# Coherent spinodal: scaling from small to large misfit

When the lattice parameter of an alloy depends on composition, a composition wave in one unbroken lattice costs elastic energy. This energy lowers the temperature below which a uniform alloy is unstable to weak composition waves. One dimensionless number, $\lambda$, fixes the size of the effect. Two cases are worked out: an Fe–Cr model with small $\lambda$ and a model semiconductor alloy with large $\lambda$.

## Premises and criterion

The crystal is cubic, large and free of external load, and it stays coherent, so lattice planes continue through the wave. The mole fraction is $c+\delta$, where $\delta$ is small, varies along the unit vector $\mathbf n$ and averages to zero. The misfit coefficient $\eta=d\ln a/dc$ ($a$ is the lattice parameter), the elastic constants and the molar volume $V_m$ are constants. Gradient energy is set to zero.

The stress-free strain is $e=\eta\delta$ in all directions. Coherency allows displacements that vary along $\mathbf n$; let $\mathbf u$ be their derivative along $\mathbf n$. With $M=C_{11}+2C_{12}$, the elastic energy density is

$$W=\tfrac12\,\mathbf u\cdot\Gamma\mathbf u-Me\,(\mathbf u\cdot\mathbf n)+\tfrac32Me^2,$$

where $\Gamma_{ii}=C_{11}n_i^2+C_{44}(1-n_i^2)$ and $\Gamma_{ij}=(C_{12}+C_{44})n_in_j$ for $i\ne j$.

For [100] and [111], $\mathbf n$ is an eigenvector of $\Gamma$, with eigenvalue $L_{100}=C_{11}$ or $L_{111}=(M+4C_{44})/3$. Minimizing $W$ gives $\mathbf u=(Me/L)\mathbf n$ and $W=Y\eta^2\delta^2$, with $Y=\tfrac12(3-M/L)\,M$:

$$Y_{100}=\frac{(C_{11}+2C_{12})(C_{11}-C_{12})}{C_{11}},\qquad Y_{111}=\frac{6C_{44}(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}}.$$

Let $f(c)$ be the stress-free free energy per volume. Averaged over the wave, the energy change is $\tfrac12\langle\delta^2\rangle\,(f''+2\eta^2Y)$. The alloy is unstable to waves along $\mathbf n$ when the bracket is negative, and the limit of stability is

$$f''(c)+2\eta^2Y(\mathbf n)=0.$$

**Which direction goes first?** Write $a_{ij}=u_in_j$. Then

$$\mathbf u\cdot\Gamma\mathbf u-C_{11}(\mathbf u\cdot\mathbf n)^2=\sum_{i<j}\left[C_{44}(a_{ij}^2+a_{ji}^2)-2(C_{11}-C_{12}-C_{44})a_{ij}a_{ji}\right].$$

Each term is non-negative if $0<C_{11}-C_{12}\le2C_{44}$. Replacing $\mathbf u\cdot\Gamma\mathbf u$ by its lower bound $C_{11}(\mathbf u\cdot\mathbf n)^2$ and minimizing then shows that $Y(\mathbf n)\ge Y_{100}$ for every direction. Both cases below meet this condition, so $Y=Y_{100}$ sets their coherent spinodals.

## Dimensional analysis

Take a regular solution with interaction parameter $\Omega>0$. Its molar free energy of mixing is $\Omega c(1-c)+RT[c\ln c+(1-c)\ln(1-c)]$, so

$$V_mf''=2\left[\frac{RT}{2c(1-c)}-\Omega\right].$$

The problem contains three molar energies, $RT$, $\Omega$ and $YV_m$, and two pure numbers, $\eta$ and $c$. Two energy ratios can be formed. Because the elastic energy is quadratic in strain, $\eta$ enters only through a product:

$$\tau=\frac{T}{T_c},\quad T_c=\frac{\Omega}{2R},\qquad \lambda=\frac{\eta^2YV_m}{\Omega}.$$

The criterion becomes

$$\tau_{\rm coh}=4c(1-c)(1-\lambda).$$

Setting $\lambda=0$ gives the chemical spinodal. The depression between the two is

$$\Delta T=\frac{2\eta^2YV_m}{R}\,c(1-c),$$

which does not contain $\Omega$.

## Regimes and crossovers

**Misfit and stiffness.** The relative depression at fixed $c$ is $\lambda$. Doubling $\eta$ quadruples it; doubling $Y$ doubles it. At $\lambda=1$, or

$$\eta^*=\sqrt{\Omega/(YV_m)},$$

the coherent spinodal reaches zero temperature. For $\lambda>1$ the uniform coherent alloy is stable to weak waves at every positive temperature.

**Composition.** For small $c$, $\tau_{\rm coh}=4c(1-\lambda)(1-c)$: linear in $c$, with relative correction $-c$. Near the middle, $\tau_{\rm coh}=(1-\lambda)[1-4(c-\tfrac12)^2]$.

**Temperature, for $\lambda<1$.** With $x=\tau/(1-\lambda)\le1$, the lower edge of the unstable range is

$$c_-=\tfrac12\left(1-\sqrt{1-x}\right).$$

- *Low temperature, $x\ll1$:* $c_-\approx\tfrac14x\,(1+\tfrac14x)$.
- *Small $\lambda$, below the apex:* elasticity moves the edge inward by $\Delta c\approx\lambda\tau/(4\sqrt{1-\tau})$. This expansion requires $\lambda\tau\ll(1-\lambda)(1-\tau)$. The two sides become equal at $\tau=1-\lambda$, the coherent apex.
- *Near the apex:* put $1-\tau=\lambda s$ with $s\ge1$. The chemical half-width is $\tfrac12\sqrt{\lambda s}$ and the coherent one is $\tfrac12\sqrt{\lambda(s-1)/(1-\lambda)}$. At $s=1$ the coherent range has closed, while the chemical half-width is still $\tfrac12\sqrt\lambda$.

For small $\lambda$, two spinodals that nearly coincide in temperature, with a relative gap $\lambda$, are therefore much further apart in composition at the apex, where the gap scales as $\sqrt\lambda$.

**Anisotropy.** Let $A=2C_{44}/(C_{11}-C_{12})$. Then

$$\frac{Y_{111}}{Y_{100}}=\frac{3AC_{11}}{M+2(C_{11}-C_{12})A}.$$

- *Near isotropy:* the ratio is $1+\dfrac{M}{3C_{11}}(A-1)$ to first order. At $A=1$ both moduli equal $E/(1-\nu)$, with Young's modulus $E$ and Poisson's ratio $\nu$.
- *Small $A$:* the ratio tends to $3AC_{11}/M$.
- *Large $A$:* it levels off at $3C_{11}/[2(C_{11}-C_{12})]$.

The last two forms meet at $A^*=M/[2(C_{11}-C_{12})]$. The softer of the two directions changes at $A=1$.

## Numbers for two cases

The Fe–Cr model is given the elastic constants of body-centred cubic Fe at 300 K, as listed by Xianwei Sha (2006). Using them for the alloy at all temperatures is an assumption. Its $\eta$, $V_m$ and $\Omega$ are assumed parameters. Every input of the semiconductor model is assumed; mixing occurs on one sublattice, and $V_m$ and $\Omega$ refer to one mole of its sites.

| Quantity | Fe–Cr model | Semiconductor model |
|---|---|---|
| $C_{11}$ (GPa) | 232.2 | 110 |
| $C_{12}$ (GPa) | 135.6 | 50 |
| $C_{44}$ (GPa) | 117 | 50 |
| $\eta$ | 0.006 | 0.07 |
| $V_m$ (cm³/mol) | 7.1 | 28 |
| $\Omega$ (kJ/mol) | 16 | 12 |
| $A$ | 2.42 | 1.67 |
| $Y_{100}$ (GPa) | 209 | 115 |
| $\lambda$ | 0.00335 | 1.31 |
| $\eta^*$ | 0.104 | 0.0612 |
| $T_c$ (K) | 962 | 722 |
| Coherent apex (K) | 959 | none |

**Fe–Cr model: small $\lambda$.** The apex drops by 3.22 K, the fraction $\lambda$ of $T_c$. At 750 K the lower edge moves from $c=$ 0.2652 to 0.2666; the small-$\lambda$ formula gives a shift of 0.00139. At the coherent apex temperature, however, the chemical spinodal still spans 0.0289 in mole fraction on each side of $c=\tfrac12$.

The two spinodals lie close together in temperature, yet at the level where the coherent curve closes to a point, the chemical curve is still clearly open. Both are plotted near their apexes for the Fe–Cr model, with $\eta=$ 0.006, $\Omega=$ 16 kJ/mol and $Y=Y_{100}$ held fixed; the horizontal line marks the coherent apex temperature.

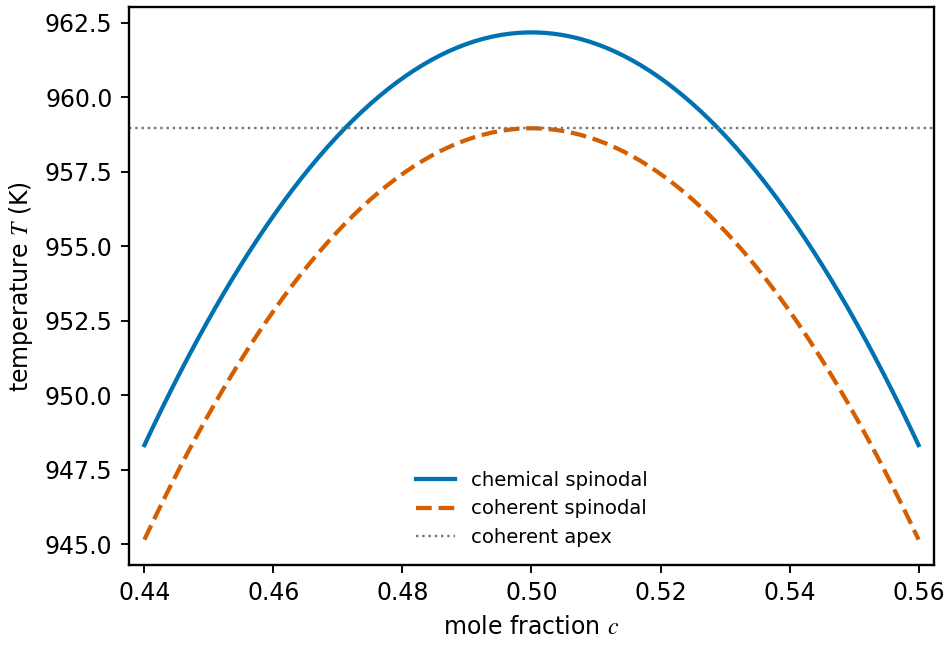

Waves along [111] have $Y_{111}=$ 364 GPa, which is 1.74 times $Y_{100}$. Their apex depression is 5.59 K. Here $A$ lies just below the crossover $A^*=$ 2.61.

**Semiconductor model: large $\lambda$.** At 500 K and $c=\tfrac12$, the chemical part $V_mf''$ is −7.37 kJ/mol, so an alloy free of coherency stress would be unstable. The elastic term adds 31.4 kJ/mol. The sum, 24.1 kJ/mol, is positive, and the coherent alloy is stable to weak composition waves.

To place another alloy that meets these premises, compare its $\eta$ with $\eta^*$. Since $\lambda=(\eta/\eta^*)^2$, a misfit coefficient of $\eta^*/2$ lowers the spinodal temperature by a quarter, and one of $\eta^*/\sqrt2$ halves it.